# Hartman effect in a two-mode model of a gate oxide

## Problem

An electron of energy $0<E<V_0$ meets a barrier of thickness $d=2a$, with $V=V_0$ for $|x|<a$ and $V=0$ outside. The motion is one-dimensional, nonrelativistic and elastic, with the same mass $m$ everywhere. As a model of an SiO₂ gate oxide, take the assumed values $V_0$ = 3 eV and $m$ = 0.5 $m_e$, with $E$ = 1 eV and $d$ from 1 to 3 nm. All numbers below belong to this model.

Solve the scattering problem with two basis functions, find the phase and dwell times and their opaque limits, and compare with a general symmetric barrier. Then find the thickness at which a packet of two energies loses the saturation.

## Conventions

The time dependence is $e^{-iEt/\hbar}$, and

$$k=\frac{\sqrt{2mE}}{\hbar},\qquad \kappa=\frac{\sqrt{2m(V_0-E)}}{\hbar},\qquad k_0^2=k^2+\kappa^2,\qquad v=\frac{\hbar k}{m}.$$

Phases are referred to the barrier faces: the scattering state is $\psi=e^{ik(x+a)}+A_Re^{-ik(x+a)}$ for $x<-a$ and $\psi=A_Te^{ik(x-a)}$ for $x>a$. With $T=|A_T|^2$ and $\alpha=\arg A_T$, the phase time and the dwell time are defined by

$$\tau_\phi=\hbar\frac{d\alpha}{dE},\qquad \tau_D=\frac1v\int_{-a}^{a}|\psi|^2\,dx .$$

## Solution

### (a) Two modes

A single real basis function carries no current, whatever its complex coefficient, so transmission needs at least two. The even and odd functions $u_+=\cosh\kappa x$ and $u_-=\sinh\kappa x$ span all solutions inside the barrier. Their logarithmic derivatives at $x=a$ are

$$\lambda_+=\kappa\tanh\kappa a,\qquad \lambda_-=\kappa\coth\kappa a .$$

Continue each mode to a state $\chi_\pm$ of the same parity, equal to $e^{-ik(x-a)}+S_\pm e^{ik(x-a)}$ for $x>a$. Matching the logarithmic derivative gives

$$S_\pm=\frac{k-i\lambda_\pm}{k+i\lambda_\pm}=e^{-2i\theta_\pm},\qquad \tan\theta_\pm=\frac{\lambda_\pm}{k},\qquad |\chi_\pm(a)|^2=4\cos^2\theta_\pm. \tag{1}$$

The combination $\psi=(\chi_+-\chi_-)/2$ has no wave incident from the right, and its amplitudes are

$$A_R=\frac{S_++S_-}{2},\qquad A_T=\frac{S_+-S_-}{2}=i\sin(\theta_--\theta_+)\,e^{-i(\theta_++\theta_-)}. \tag{2}$$

The difference of the two angles thus fixes $T$, and their sum fixes $\alpha=\pi/2-\theta_+-\theta_-$. Using $\lambda_+\lambda_-=\kappa^2$, $\lambda_--\lambda_+=2\kappa/\sinh\kappa d$ and $\lambda_++\lambda_-=2\kappa\coth\kappa d$, we obtain

$$T=\frac{4k^2\kappa^2}{D},\qquad D=4k^2\kappa^2+k_0^4\sinh^2\kappa d, \tag{3}$$

$$\alpha=\arctan(g\tanh\kappa d),\qquad g=\frac{k^2-\kappa^2}{2k\kappa}.$$

### (b) The two times

From $dk/dE=m/(\hbar^2k)$ and $d\kappa/dE=-m/(\hbar^2\kappa)$ follows $dg/dE=mk_0^4/(2\hbar^2k^3\kappa^3)$. Since $\cosh^2\kappa d+g^2\sinh^2\kappa d=D/(4k^2\kappa^2)$, differentiating $\alpha$ gives

$$\tau_\phi=\frac{m}{\hbar k\kappa}\,\frac{k_0^4\sinh2\kappa d+2\kappa d\,k^2(\kappa^2-k^2)}{D}. \tag{4}$$

Inside the barrier $\chi_\pm=\chi_\pm(a)\,u_\pm(x)/u_\pm(a)$, so by (1)

$$\int_{-a}^{a}|\chi_\pm|^2dx=\frac{4k^2}{\kappa}\,\frac{\sinh\kappa d\pm\kappa d}{k_0^2\cosh\kappa d\pm(k^2-\kappa^2)}.$$

The cross term in $|\psi|^2$ is odd and integrates to zero, so $\tau_D$ is the sum of these two integrals divided by $4v$. The product of the two denominators $k_0^2\cosh\kappa d\pm(k^2-\kappa^2)$ is $D$, and therefore

$$\tau_D=\frac{mk}{\hbar\kappa}\,\frac{k_0^2\sinh2\kappa d+2\kappa d\,(\kappa^2-k^2)}{D}. \tag{5}$$

### (c) Opaque limit and numbers

For $\kappa d\gg1$ at fixed $E$, $\sinh2\kappa d/D\to2/k_0^4$, while $\kappa d/D$ falls as $\kappa d\,e^{-2\kappa d}$. Equations (4) and (5) tend to

$$\boxed{\tau_\phi^\infty=\frac{2m}{\hbar k\kappa}=\frac{\hbar}{\sqrt{E(V_0-E)}},\qquad \tau_D^\infty=\frac{2mk}{\hbar\kappa(k^2+\kappa^2)}=\frac{E}{V_0}\,\tau_\phi^\infty} \tag{6}$$

Both limits are independent of $d$, which is the Hartman effect. Both angles approach $\theta=\arctan(\kappa/k)$, so their difference, and with it $T$, vanishes exponentially while their sum stays finite.

A half-infinite step, which transmits nothing, has the same two times. Its reflection amplitude $e^{-2i\theta}$ gives the delay $-2\hbar\,d\theta/dE=\tau_\phi^\infty$. Its density $(4k^2/k_0^2)e^{-2\kappa(x+a)}$, integrated over $x>-a$ and divided by $v$, gives $\tau_D^\infty$. The saturated dwell time therefore measures the probability stored in a layer of decay length $1/(2\kappa)$ behind the entrance face.

For the model oxide $k$ = 3.62 nm⁻¹, $\kappa$ = 5.12 nm⁻¹ and $1/(2\kappa)$ = 0.0976 nm. The table evaluates (3) to (6) beside the free flight time $d/v$, with a thinner barrier added to show the approach to the limit.

| $d$ (nm) | $\kappa d$ | $T$ | $\tau_\phi$ (fs) | $\tau_D$ (fs) | $d/v$ (fs) |
|---|---|---|---|---|---|
| 0.2 | 1.02 | 0.376 | 0.3985 | 0.1478 | 0.238 |
| 1 | 5.12 | 1.26 × 10⁻⁴ | 0.4654 | 0.1552 | 1.19 |
| 2 | 10.2 | 4.48 × 10⁻⁹ | 0.4654 | 0.1551 | 2.38 |
| 3 | 15.4 | 1.59 × 10⁻¹³ | 0.4654 | 0.1551 | 3.58 |
| $\infty$ | $\infty$ | 0 | 0.4654 | 0.1551 | $\infty$ |

From 1 to 3 nm the transmission falls by a factor of 7.9 × 10⁸. Over the same range the relative change is 2.6 × 10⁻⁵ for $\tau_\phi$ and 1.9 × 10⁻⁴ for $\tau_D$.

### (d) Comparison with a general symmetric barrier

Let $V(x)$ be real, bounded, even, independent of energy and zero for $|x|>a$. Equations (1) and (2) still hold, with $\lambda_\pm=u_\pm'(a)/u_\pm(a)$ formed from its real even and odd solutions. Differentiating the Schrödinger equation with respect to $E$ gives

$$u^2=\frac{\hbar^2}{2m}\,\partial_x\!\left(u'\,\partial_Eu-u\,\partial_Eu'\right),\qquad\text{so}\qquad \int_{-a}^{a}u_\pm^2\,dx=-\frac{\hbar^2}{m}\,u_\pm(a)^2\,\frac{d\lambda_\pm}{dE}.$$

With (1) this yields $\tau_D=-(\hbar/k)\sum_\pm\cos^2\theta_\pm\,d\lambda_\pm/dE$. The phase time is $\tau_\phi=-\hbar\sum_\pm d\theta_\pm/dE$, where

$$\frac{d\theta_\pm}{dE}=\frac{\cos^2\theta_\pm}{k}\frac{d\lambda_\pm}{dE}-\frac{\sin2\theta_\pm}{4E}.$$

Because $\operatorname{Im}A_R=-\tfrac12\sum_\pm\sin2\theta_\pm$, the two times obey

$$\tau_\phi=\tau_D-\frac{\hbar}{2E}\operatorname{Im}A_R. \tag{7}$$

Since $|A_R|\le1$, they differ by at most $\hbar/(2E)$. At fixed $E$, any family of such barriers whose stored probability stays bounded as $d$ grows therefore has a bounded phase time.

The two-mode model has $\operatorname{Im}A_R=-k\kappa k_0^2\sinh(2\kappa d)/D$, and (7) then reproduces the difference of (4) and (5). In the opaque limit this difference is $(1-E/V_0)\tau_\phi^\infty$ = 0.310 fs, within the bound of 0.329 fs.

### (e) A packet of two energies

Form the packet $\int f(E')\,v^{-1/2}\,\psi\,e^{-iE't/\hbar}\,dE'$, with $v$ and $\psi$ taken at $E'$, and with $f$ real, smooth and confined to a finite range of positive energies. By Parseval's theorem the incident current at $x=-a$ has mean time zero, and the transmitted current at $x=a$ has mean time

$$\langle t\rangle=\frac{\int f^2\,T\,\tau_\phi\,dE'}{\int f^2\,T\,dE'}. \tag{8}$$

The smallest spectrum that can be filtered has two lines. Give weight $1-w$ to a line at $E$ and weight $w$ to a line at the barrier top $V_0$, and let both widths tend to zero at fixed $d$. Equations (3) and (4) continue smoothly through the top, where expansion in $\kappa$ gives

$$T_{\rm top}=\frac{1}{1+k_0^2d^2/4},\qquad \tau_{\rm top}=\frac{md}{\hbar k_0}\,\frac{18+4k_0^2d^2}{12+3k_0^2d^2}.$$

Equation (8) becomes

$$\langle t\rangle=(1-P)\,\tau_\phi+P\,\tau_{\rm top},\qquad P=\frac{wT_{\rm top}}{(1-w)T+wT_{\rm top}}. \tag{9}$$

The upper line's share $P$ of the transmitted probability tends to 1 for any $w>0$, because $T$ falls exponentially and $T_{\rm top}$ falls as $d^{-2}$. Define the crossover thickness $d_c$ by $P=1/2$. For $\kappa d_c\gg1$, insert $T\simeq16k^2\kappa^2e^{-2\kappa d}/k_0^4$ and $T_{\rm top}\simeq4/(k_0d)^2$. Then $d_c$ is the larger root of

$$\kappa d_c\,e^{-\kappa d_c}=\frac12\sqrt{\frac{w}{1-w}\,\frac{V_0}{E}}. \tag{10}$$

For an assumed weight $w$ = 1 × 10⁻⁶, equation (10) gives 1.811 nm, and solving $P=1/2$ with the full transmissions gives 1.815 nm.

| $d$ (nm) | $P$ | $\tau_{\rm top}$ (fs) | $\langle t\rangle$ (fs) |
|---|---|---|---|
| 1 | 7.30 × 10⁻⁴ | 0.928 | 0.466 |
| 2 | 0.847 | 1.84 | 1.63 |
| 3 | 1.00 | 2.76 | 2.76 |

The packet shows the plateau $\tau_\phi^\infty$ when $\kappa d\gg1$ and $d$ lies far enough below $d_c$ that $P(\tau_{\rm top}-\tau_\phi)\ll\tau_\phi^\infty$. The model oxide meets both conditions at 1 nm. At 2 and 3 nm the barrier-top line dominates the transmitted packet, and for $d\gg d_c$ the mean time grows linearly with thickness, $\langle t\rangle\simeq4md/(3\hbar k_0)$.

The packet's mean time $\langle t\rangle$ follows $\tau_\phi$ onto the Hartman plateau, leaves it around $d_c$ = 1.815 nm and joins the rising $\tau_{\rm top}$, while $\tau_\phi$ and $\tau_D$ of the lower line stay saturated. The four times are plotted against the thickness $d$ from (4), (5), (9) and the expression for $\tau_{\rm top}$, with $E$ = 1 eV, $V_0$ = 3 eV, $m$ = 0.5 $m_e$ and $w$ = 1 × 10⁻⁶ held fixed.

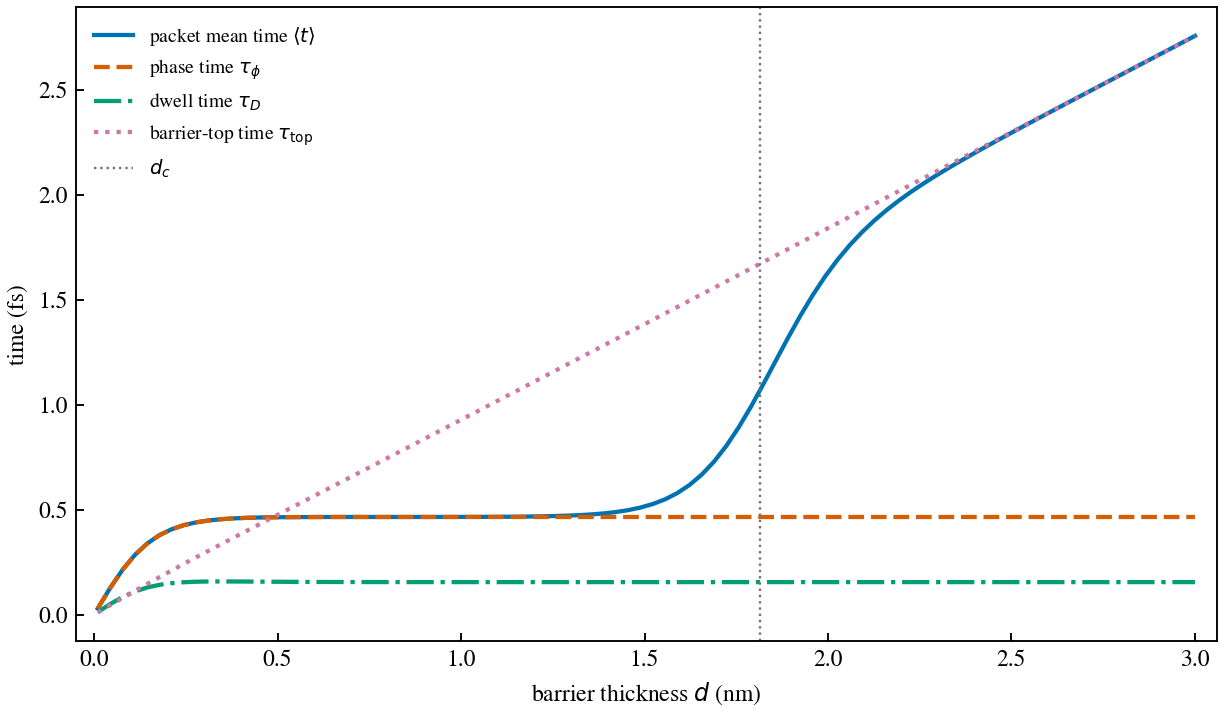

